# Ensemble functionals of the two-electron Hubbard dimer

## 1. Premises

Two electrons occupy two orthonormal site orbitals, 0 and 1. The hopping is $t>0$, the on-site repulsion is $U\ge 0$, and the site potentials are $-v/2$ on site 0 and $+v/2$ on site 1. With $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$ and $\hat D=\hat n_0-1$,

$$\hat H=\hat T+\hat W-v\hat D,\qquad \hat T=-t\sum_\sigma\left(\hat c^\dagger_{0\sigma}\hat c_{1\sigma}+\hat c^\dagger_{1\sigma}\hat c_{0\sigma}\right),\qquad \hat W=U\sum_i\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

The occupations sum to 2, so the density is a single number $n$, the occupation of site 0.

We work in the singlet space, where spatial wave functions are symmetric. Let $|ij\rangle$ place the first electron on site $i$ and the second on site $j$. The basis is the ionic state $|00\rangle$, the covalent state $(|01\rangle+|10\rangle)/\sqrt2$ and the ionic state $|11\rangle$. Either electron can hop, so $\hat T|00\rangle=\hat T|11\rangle=-t(|01\rangle+|10\rangle)$, and

$$H=\begin{pmatrix}U-v&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+v\end{pmatrix},\qquad D=\mathrm{diag}(1,0,-1).\tag{1}$$

Because $t\ne0$, the first component of an eigenvector fixes the other two. The levels are therefore nondegenerate, $E_0<E_1<E_2$, with eigenstates $\Psi_0,\Psi_1,\Psi_2$.

## 2. The ensemble and its functionals

For an orthonormal pair of singlets $\Phi_0,\Phi_1$ and a weight $0\le w\le 1/2$, define

$$\langle\hat A\rangle_w=(1-w)\langle\Phi_0|\hat A|\Phi_0\rangle+w\langle\Phi_1|\hat A|\Phi_1\rangle,\qquad n=1+\langle\hat D\rangle_w.$$

Let $\hat A$ be Hermitian with eigenvalues $a_0\le a_1\le a_2$, and call the two expectation values $A_0$ and $A_1$. Then $\langle\hat A\rangle_w=(1-2w)A_0+w(A_0+A_1)$, and neither coefficient is negative. The Rayleigh–Ritz principle gives $A_0\ge a_0$. The sum $A_0+A_1$ is the trace minus the expectation value in the third orthogonal state, so it is at least $a_0+a_1$. This proves the Gross–Oliveira–Kohn inequality

$$\langle\hat A\rangle_w\ge(1-w)a_0+wa_1.\tag{2}$$

> **Predict.** Can the ensemble put both electrons on site 0 when $w>0$? Try $\hat A=-\hat D$.

It cannot. Both $\hat D$ and $-\hat D$ have eigenvalues $-1,0,1$, so (2) gives $\pm(n-1)\ge-(1-w)$, that is,

$$|1-n|\le 1-w.\tag{3}$$

On this interval, minimise over all pairs with density $n$ to define

$$F^w(n)=\min\langle\hat T+\hat W\rangle_w,\qquad T_s^w(n)=\min\langle\hat T\rangle_w,\qquad E_{Hxc}^w=F^w-T_s^w.$$

The Hartree-exchange energy $E_{Hx}^w$ is $\langle\hat W\rangle_w$ in the ensemble that minimises $\langle\hat T\rangle_w$. The correlation energy is $E_c^w=E_{Hxc}^w-E_{Hx}^w$.

Suppose that $\Psi_0,\Psi_1$ at some potential $v$ have ensemble density $n$. By (2) they minimise $\langle\hat H\rangle_w$. All pairs with that density share the potential energy $-v(n-1)$, so $\Psi_0,\Psi_1$ also minimise $\langle\hat T+\hat W\rangle_w$ among them:

$$F^w(n)=E^w(v)+v(n-1),\qquad E^w=(1-w)E_0+wE_1.\tag{4}$$

At $U=0$ the same argument shows that the two lowest noninteracting singlets with density $n$ yield $T_s^w(n)$.

## 3. The Kohn–Sham states

The Kohn–Sham system is the $U=0$ dimer whose potential $v_s$ gives the density $n$ at the same weight. Define $\Omega_s=\sqrt{4t^2+v_s^2}$ and an angle $0<\theta<\pi/2$ by $v_s=\Omega_s\cos2\theta$ and $2t=\Omega_s\sin2\theta$. The one-electron Hamiltonian becomes

$$h=\begin{pmatrix}-v_s/2&-t\\-t&v_s/2\end{pmatrix}=-\frac{\Omega_s}{2}\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix}.$$

With $c=\cos\theta$ and $s=\sin\theta$, its orbitals are $\varphi_a=(c,s)$ at energy $-\Omega_s/2$ and $\varphi_b=(-s,c)$ at $+\Omega_s/2$. Thus $\Omega_s$ is the Kohn–Sham gap.

The singlets $\varphi_a\varphi_a$, $(\varphi_a\varphi_b+\varphi_b\varphi_a)/\sqrt2$ and $\varphi_b\varphi_b$ have energies $-\Omega_s$, $0$ and $\Omega_s$. Expanding the lowest two in the basis of (1) gives

$$\Phi_0=(c^2,\ \sqrt2\,cs,\ s^2),\qquad \Phi_1=(-\sqrt2\,cs,\ c^2-s^2,\ \sqrt2\,cs).$$

> **Predict.** The two ionic amplitudes of $\Phi_1$ are equal and opposite. What does this state contribute to $n-1$ and to the kinetic energy?

It contributes to neither. A real normalised vector $(p_1,p_2,p_3)$ has

$$\langle\hat D\rangle=p_1^2-p_3^2,\qquad\langle\hat T\rangle=-2\sqrt2\,t\,p_2(p_1+p_3),\qquad\langle\hat W\rangle=U(p_1^2+p_3^2).$$

Set $x=\cos2\theta=c^2-s^2$, so that $2cs=\sqrt{1-x^2}$ and $c^4+s^4=(1+x^2)/2$. Then:

| State | $\langle\hat D\rangle$ | $\langle\hat T\rangle$ | $\langle\hat W\rangle$ |
|---|---|---|---|
| $\Phi_0$ | $x$ | $-2t\sqrt{1-x^2}$ | $U(1+x^2)/2$ |
| $\Phi_1$ | $0$ | $0$ | $U(1-x^2)$ |

## 4. The closed functionals

Weighting the $\langle\hat D\rangle$ column gives $n-1=(1-w)x$. As $x$ runs from $-1$ to $1$, this covers the interior of (3). Inserting $x=(n-1)/(1-w)$ into $\langle\hat T\rangle_w=-2t(1-w)\sqrt{1-x^2}$ yields

$$\boxed{T_s^w(n)=-2t\sqrt{(1-w)^2-(1-n)^2}}\tag{5}$$

The gap $\Omega_s=2t/\sqrt{1-x^2}$ and the potential $v_s=x\Omega_s$ become

$$\Omega_s=\frac{2t(1-w)}{\sqrt{(1-w)^2-(1-n)^2}},\qquad v_s=\frac{2t(n-1)}{\sqrt{(1-w)^2-(1-n)^2}}.\tag{6}$$

> **Predict.** Increasing $x^2$ raises the repulsion in $\Phi_0$ and lowers it in $\Phi_1$. At which weight do the two changes cancel?

They cancel at $w=1/3$, because

$$\langle\hat W\rangle_w=\frac U2\left[(1-w)(1+x^2)+2w(1-x^2)\right]=\frac U2\left[1+w-(3w-1)x^2\right].$$

Eliminating $x$ gives

$$\boxed{E_{Hx}^w(n)=\frac U2\left[1+w-(3w-1)\frac{(1-n)^2}{(1-w)^2}\right]}\tag{7}$$

At the ends of (3), $v_s$ diverges, so we treat them directly. There (2) is an equality for $\hat D$ or $-\hat D$, which fixes the ensemble as one ionic state with weight $1-w$ and the covalent state with weight $w$. It has $\langle\hat T\rangle_w=0$ and $\langle\hat W\rangle_w=(1-w)U$, in agreement with (5) and (7). Both formulas therefore hold on the closed interval $|1-n|\le1-w$, for $0\le w\le1/2$.

## 5. The excitation energy from a weight derivative

To differentiate (4), we need $v$ as a smooth function of $n$ and $w$. The Hellmann–Feynman theorem gives $\partial E^w/\partial v=-(n-1)$. Second-order perturbation theory, with $D_{jk}=\langle\Psi_j|\hat D|\Psi_k\rangle$, then gives

$$\frac{\partial n}{\partial v}=2\left[\frac{(1-2w)|D_{01}|^2}{E_1-E_0}+\frac{(1-w)|D_{02}|^2}{E_2-E_0}+\frac{w|D_{12}|^2}{E_2-E_1}\right].$$

No term is negative. A vanishing sum would require $\Psi_0$ (for $w<1/2$) or $\Psi_2$ (for $w=1/2$) to be an eigenvector of $\hat D$, hence a basis vector, which (1) forbids for $t>0$. So $n$ increases strictly with $v$.

As $v\to\pm\infty$, $\hat H/|v|\to\mp\hat D$ and $n-1\to\pm(1-w)$. Each interior density thus belongs to one potential $v(n,w)$, which is smooth by the implicit function theorem.

> **Predict.** Changing $w$ at fixed $n$ generally changes $v$. Does $\partial v/\partial w$ survive in the derivative of (4)?

It drops out, because its coefficient vanishes by the Hellmann–Feynman theorem:

$$\left.\frac{\partial F^w}{\partial w}\right|_n=E_1-E_0+\left[\frac{\partial E^w}{\partial v}+n-1\right]\frac{\partial v}{\partial w}=E_1-E_0.$$

Differentiating (5) and comparing with (6) gives $\partial T_s^w/\partial w|_n=\Omega_s$. Subtraction leaves

$$E_1-E_0=\Omega_s+\left.\frac{\partial E_{Hxc}^w}{\partial w}\right|_n.\tag{8}$$

The right side is evaluated at the ensemble density of the interacting system. Derivatives at $w=0$ and $w=1/2$ are one-sided.

## 6. The symmetric dimer

At $v=0$, exchanging the sites leaves $\hat H$ unchanged. Each nondegenerate eigenstate is then even or odd, so $n=1$ for every $w$. Equation (6) gives $v_s=0$ and

$$\boxed{\Omega_s=2t\qquad(n=1)}$$

> **Predict.** Which combination of basis states is unaffected by hopping, and where does its energy lie?

The odd ionic combination $(1,0,-1)/\sqrt2$ is annihilated by $\hat T$ and has energy $U$. The even ionic combination $(1,0,1)/\sqrt2$ couples to the covalent state through the element $-2t$. This even block has the secular equation $E(E-U)=4t^2$, with roots $U/2\pm Q$, where $Q=\sqrt{U^2/4+4t^2}$. Since $Q>U/2$, the odd level lies between them:

$$E_0=\frac U2-Q,\qquad E_1=U,\qquad E_2=\frac U2+Q.$$

Equation (4) gives $F^w(1)=(1-w)(U/2-Q)+wU$, and (5) gives $T_s^w(1)=-2t(1-w)$. Their difference is

$$E_{Hxc}^w(1)=(1-w)\left(\frac U2-Q+2t\right)+wU.$$

This is linear in $w$, so at every weight

$$\boxed{\left.\frac{\partial E_{Hxc}^w}{\partial w}\right|_{n=1}=\frac U2+\sqrt{\frac{U^2}{4}+4t^2}-2t}\tag{9}$$

Adding $2t$ returns $E_1-E_0=U/2+Q$, as (8) requires.

By (7), $E_{Hx}^w(1)=U(1+w)/2$, and hence $E_c^w(1)=-(1-w)(Q-2t)$. Hartree-exchange thus supplies $U/2$ of (9), and correlation supplies $Q-2t$. Because $2t\le Q\le 2t+U/2$, the derivative (9) lies between $U/2$ and $U$, and it tends to $U$ as $t\to0$.

## 7. Illustration: a minimal-basis model of H₂

Use atomic units (bohr $a_0$, hartree $E_h$). Fix protons A and B a distance $R$ apart, and assume one hydrogen orbital $\chi=e^{-r}/\sqrt\pi$ on each. With $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$, and the shell theorem for $J$,

$$S=\langle\chi_A|\chi_B\rangle=\frac{R^3}{4}\int_1^\infty\! d\xi\int_{-1}^1\! d\eta\,(\xi^2-\eta^2)e^{-R\xi}=e^{-R}\left(1+R+\frac{R^2}{3}\right),$$

$$K=\langle\chi_A|r_A^{-1}|\chi_B\rangle=\frac{R^2}{2}\int_1^\infty\! d\xi\int_{-1}^1\! d\eta\,(\xi-\eta)e^{-R\xi}=e^{-R}(1+R),$$

$$J=\langle\chi_A|r_B^{-1}|\chi_A\rangle=\int_0^\infty\frac{4r^2e^{-2r}}{\max(r,R)}\,dr=\frac1R-e^{-2R}\left(1+\frac1R\right).$$

The one-electron Hamiltonian has diagonal elements $-1/2-J$ and off-diagonal elements $-S/2-K$. Its bonding and antibonding energies are therefore $\epsilon_\pm=-1/2-(J\pm K)/(1\pm S)$. Take the normalised sum and difference of these two orbitals as the site orbitals, so that

$$t=\frac{\epsilon_--\epsilon_+}{2}=\frac{K-JS}{1-S^2}.$$

Of the electron repulsion, the model keeps the on-site term alone. We assume for it, at every $R$, the self-repulsion of the atomic orbital, $U=\int_0^\infty4r^2e^{-2r}J(r)\,dr=\tfrac58E_h$, or 17.01 eV. The numbers below belong to this model.

The equal nuclei give $v=0$ and $n=1$. The common site energy and the nuclear repulsion shift all levels equally and cancel from the gap.

> **Predict.** As the bond stretches and $t$ falls, which term of (8) carries the excitation energy?

In the table, energies are in eV, the weight derivatives come from Section 6, and the last column comes from diagonalising (1) numerically.

| $R/a_0$ | $\Omega_s=2t$ | $\partial E_c^w/\partial w$ | $\partial E_{Hxc}^w/\partial w$ | $E_1-E_0$ |
|---|---|---|---|---|
| 1.4 | 16.65 | 2.05 | 10.55 | 27.20 |
| 2.0 | 10.69 | 2.97 | 11.47 | 22.16 |
| 3.0 | 5.21 | 4.76 | 13.27 | 18.48 |
| 4.0 | 2.50 | 6.36 | 14.86 | 17.37 |
| 6.0 | 0.52 | 8.00 | 16.50 | 17.02 |

In each row the second and fourth columns add up to the last, within rounding. The Hartree-exchange part of the derivative is 8.50 eV throughout, while the correlation part grows with $R$. The Kohn–Sham gap supplies 61.2% of the excitation energy at 1.4 bohr and 3.0% at 6.0 bohr. As $R\to\infty$, $t\to0$, and the weight derivative carries the whole excitation energy $U$, half through Hartree-exchange and half through correlation.

Equation (8) splits the excitation energy $E_1-E_0$ into the Kohn–Sham gap $\Omega_s$ and the weight derivative $\partial E_{Hxc}^w/\partial w$, and the figure follows all three against $R$, with $n=1$ and $U$ fixed at 17.01 eV. The Kohn–Sham gap is the larger term in a short bond but decays to zero as the bond stretches, so $E_1-E_0$ and the weight derivative approach $U$ from above and below. The correlation part of the derivative, also drawn, lies a constant $U/2$ below the full derivative and rises towards $U/2$.

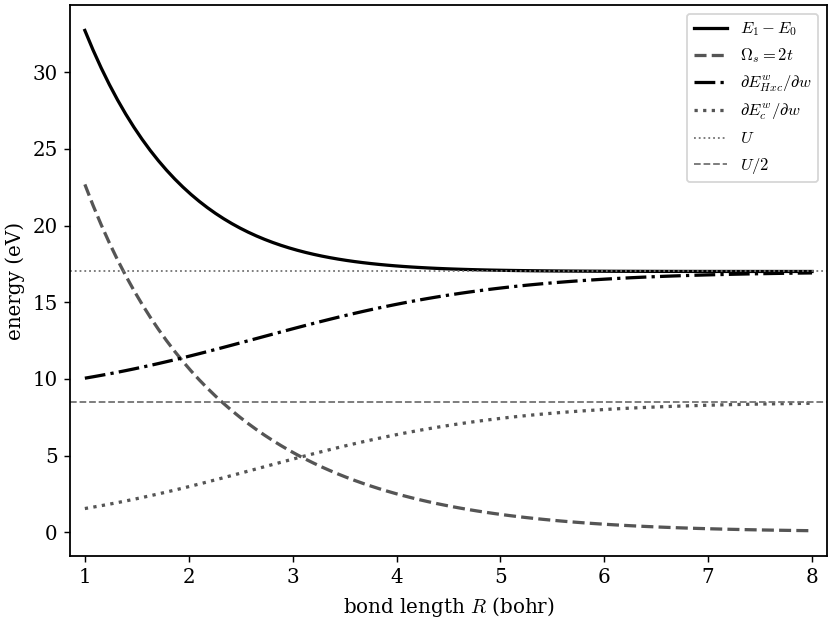

